# Luminescence decay after a surface pulse: why the first slope does not give $B$ directly

## The closed decay at one density

Let p-type material have equilibrium hole density $p_0$, with the equilibrium electron density set to zero. Electrons and holes have the same uniform excess density $n$. With linear lifetime $\tau$ and radiative coefficient $B$,

$$\frac{dn}{dt}=-\frac{n}{\tau}-Bn(n+p_0)=-kn-Bn^2,\qquad k=\frac1\tau+Bp_0 .$$

The substitution $u=1/n$ gives $du/dt=ku+B$, which is linear. Its solution, with $n(0)=n_0$, is

$$n(t)=\frac{k\,n_0\,e^{-kt}}{k+Bn_0\left(1-e^{-kt}\right)} .$$

The emission varies as $n(n+p_0)$. For an undoped layer we set $p_0=0$, so $k=1/\tau$ and the emission varies as $n^2$. At late times $n\,e^{t/\tau}\to n_0/(1+Bn_0\tau)$, so the emission tail decays at the rate $2/\tau$.

## The layer and its readings

The model is an undoped InGaAs layer of thickness $d=$ 4 µm, excited from the surface $x=0$. Its premises are:

- Neither surface recombines carriers, so $\partial n/\partial x=0$ at $x=0$ and $x=d$.
- Electrons and holes move together with a constant ambipolar diffusion coefficient $D$.
- $B$ and $\tau$ are constants, the same for every pulse.
- Light from all depths is collected equally and is not reabsorbed, so the signal is $\Phi\propto\int_0^d n^2\,dx$.
- At $t=0$, when the pulse has ended, the assumed profile is $n(x,0)=N_0\left[1+\cos(\pi x/d)\right]$, with mean density $N_0$.

The readings below are posed for this model, so the values drawn from them belong to the model. The tail decays at 2 × 10⁷ s⁻¹, hence $\tau=$ 100 ns. The initial decay rate is defined as $r=-\dot\Phi(0)/\Phi(0)$.

| Pulse | $N_0$ (cm⁻³) | $r$ (s⁻¹) |
|---|---|---|
| 1 | 10¹⁷ | 3.82 × 10⁸ |
| 2 | 4 × 10¹⁷ | 4.82 × 10⁸ |

The aim is to find $B$.

## Wrong attempt

**This section is wrong. It contains one faulty step, and its values of $B$ must not be used.**

Apply the rate equation separately at each depth:

$$\frac{\partial n}{\partial t}=-\frac n\tau-Bn^2 .$$

Each depth then follows the closed decay with its own starting density $n(x,0)$. Differentiating the signal at $t=0$ gives

$$r=\frac2\tau+2B\,\frac{\int_0^d n^3\,dx}{\int_0^d n^2\,dx}.$$

For the assumed profile, the depth averages of $n^2$ and $n^3$ are $\tfrac32N_0^2$ and $\tfrac52N_0^3$. Therefore

$$r=\frac2\tau+\frac{10}{3}BN_0,\qquad B_{\text{wrong}}=\frac{3\,(r-2/\tau)}{10\,N_0}.$$

Pulse 1 gives $B_{\text{wrong}}=$ 1.09 × 10⁻⁹ cm³/s.

## The symptom

Pulse 2, treated in the same way, gives 3.46 × 10⁻¹⁰ cm³/s. The two results differ by a factor of 3.13, although $B$ is the same constant for both pulses.

The rates show the same conflict. The attempt makes $r-2/\tau$ proportional to $N_0$, so it should grow by a factor of 4 from pulse 1 to pulse 2. The readings give a factor of 1.28. Part of the initial decay rate therefore does not scale with density.

## The faulty line

The fault is the equation applied at each depth. It omits the diffusion term $D\,\partial^2n/\partial x^2$. At the excited surface this term starts at $-D N_0\pi^2/d^2$: carriers leave the dense region and enter the dilute one.

Diffusion conserves the number of carriers, but it lowers $\int n^2\,dx$. The emission falls even where no carrier recombines, and the attempt books that fall as radiative recombination.

## Mended derivation

### The initial slope

The equation with transport is

$$\frac{\partial n}{\partial t}=D\frac{\partial^2n}{\partial x^2}-\frac n\tau-Bn^2 .$$

Multiply by $2n$ and integrate over the layer. The boundary terms vanish because the gradient is zero at both surfaces:

$$\frac{d}{dt}\int_0^d n^2dx=-\frac2\tau\int_0^d n^2dx-2B\int_0^d n^3dx-2D\int_0^d\left(\frac{\partial n}{\partial x}\right)^2dx .$$

At $t=0$ the depth average of the squared gradient is $\pi^2N_0^2/(2d^2)$. With $\kappa=\pi^2D/d^2$,

$$r=\frac2\tau+\frac{10}{3}BN_0+\frac23\kappa .$$

The last term is independent of density, so the two pulses separate it from $B$:

$$B=\frac{3\,(r_2-r_1)}{10\,(N_{0,2}-N_{0,1})},\qquad \kappa=\frac32\left(r_1-\frac2\tau\right)-5BN_{0,1}.$$

The results are $B=$ 1.00 × 10⁻¹⁰ cm³/s and $\kappa=$ 4.93 × 10⁸ s⁻¹, which corresponds to $D=$ 7.99 cm²/s.

### When the closed decay may start

Let $N(t)$ be the mean density and $v(t)$ the depth average of $(n-N)^2$. Angle brackets denote depth averages. The equation with transport gives

$$\frac{dv}{dt}=-\frac{2v}{\tau}-2B\left\langle(n-N)n^2\right\rangle-2D\left\langle\left(\frac{\partial n}{\partial x}\right)^2\right\rangle .$$

The second average equals $\langle(n-N)(n^2-N^2)\rangle$, which is not negative for $n\ge0$. By the Poincaré–Wirtinger inequality the third is at least $\pi^2v/d^2$. Since $v(0)=N_0^2/2$,

$$v\le\tfrac12N_0^2\,e^{-2t/\tau-2\kappa t}.$$

A lower bound on $N$ is also needed. By the maximum principle $n\le2N_0e^{-t/\tau}$, so $\langle n^2\rangle\le2N_0e^{-t/\tau}N$. Integrating $dN/dt=-N/\tau-B\langle n^2\rangle$ with this bound gives

$$N\ge N_0\,e^{-t/\tau}e^{-2BN_0\tau},\qquad \frac{v}{N^2}\le\tfrac12\,e^{4BN_0\tau-2\kappa t}.$$

The ratio $v/N^2$ is therefore at most a chosen tolerance $\eta$ from the time

$$t_1=\frac{\ln[1/(2\eta)]+4BN_0\tau}{2\kappa}$$

onward. For $\eta=$ 1 %, $t_1$ is 8.02 ns for pulse 1 and 20.2 ns for pulse 2.

After $t_1$ the mean obeys $dN/dt=-N/\tau-B(1+v/N^2)N^2$. It lies between the closed decays with coefficients $B$ and $(1+\eta)B$, both started from $N(t_1)$. With coefficient $B$ and $s=t-t_1$, the curve is

$$N(t_1+s)=\frac{N(t_1)\,e^{-s/\tau}}{1+BN(t_1)\tau\left(1-e^{-s/\tau}\right)} .$$

The signal varies as $N^2+v$. Since $v/N^2\to0$ and $N e^{t/\tau}$ decreases to a positive limit, the tail rate is still $2/\tau$. Reading $\tau$ from the tail was therefore sound.

## Size of the error

Inserting the mended $r$ into the wrong formula gives

$$B_{\text{wrong}}-B=\frac{\kappa}{5N_0}=\frac{\pi^2D}{5N_0d^2}.$$

The error is positive and falls as $1/N_0$. For the InGaAs model layer:

| Pulse | $B_{\text{wrong}}$ (cm³/s) | Mended $B$ (cm³/s) | $B_{\text{wrong}}/B$ |
|---|---|---|---|
| 1 | 1.09 × 10⁻⁹ | 1.00 × 10⁻¹⁰ | 10.9 |
| 2 | 3.46 × 10⁻¹⁰ | 1.00 × 10⁻¹⁰ | 3.46 |

Ignoring diffusion thus overstates the radiative coefficient by a factor of 10.9 for pulse 1 and 3.46 for pulse 2.

$N_0$, the initial mean density, is varied in the plot of $B_{\text{wrong}}$, while $B=$ 1.00 × 10⁻¹⁰ cm³/s and $\kappa=$ 4.93 × 10⁸ s⁻¹ are held fixed. The curve passes through the values from both pulses and approaches the mended $B$ from above as the density rises.

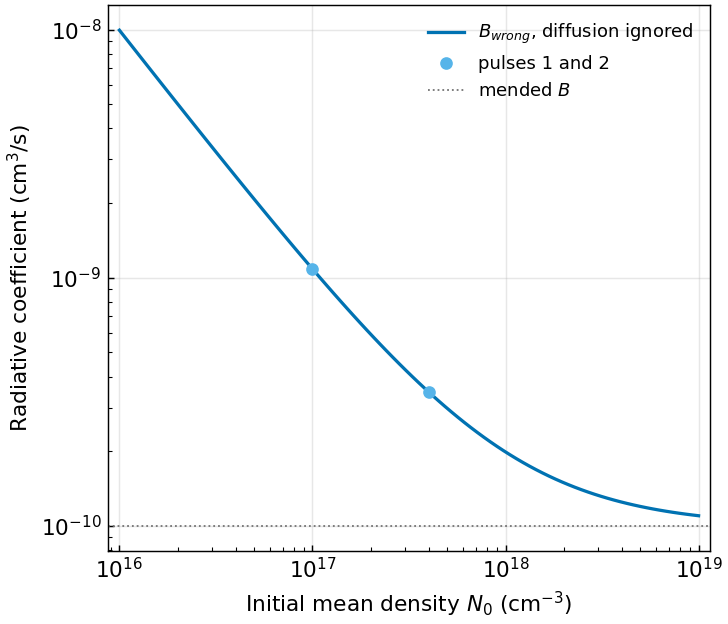

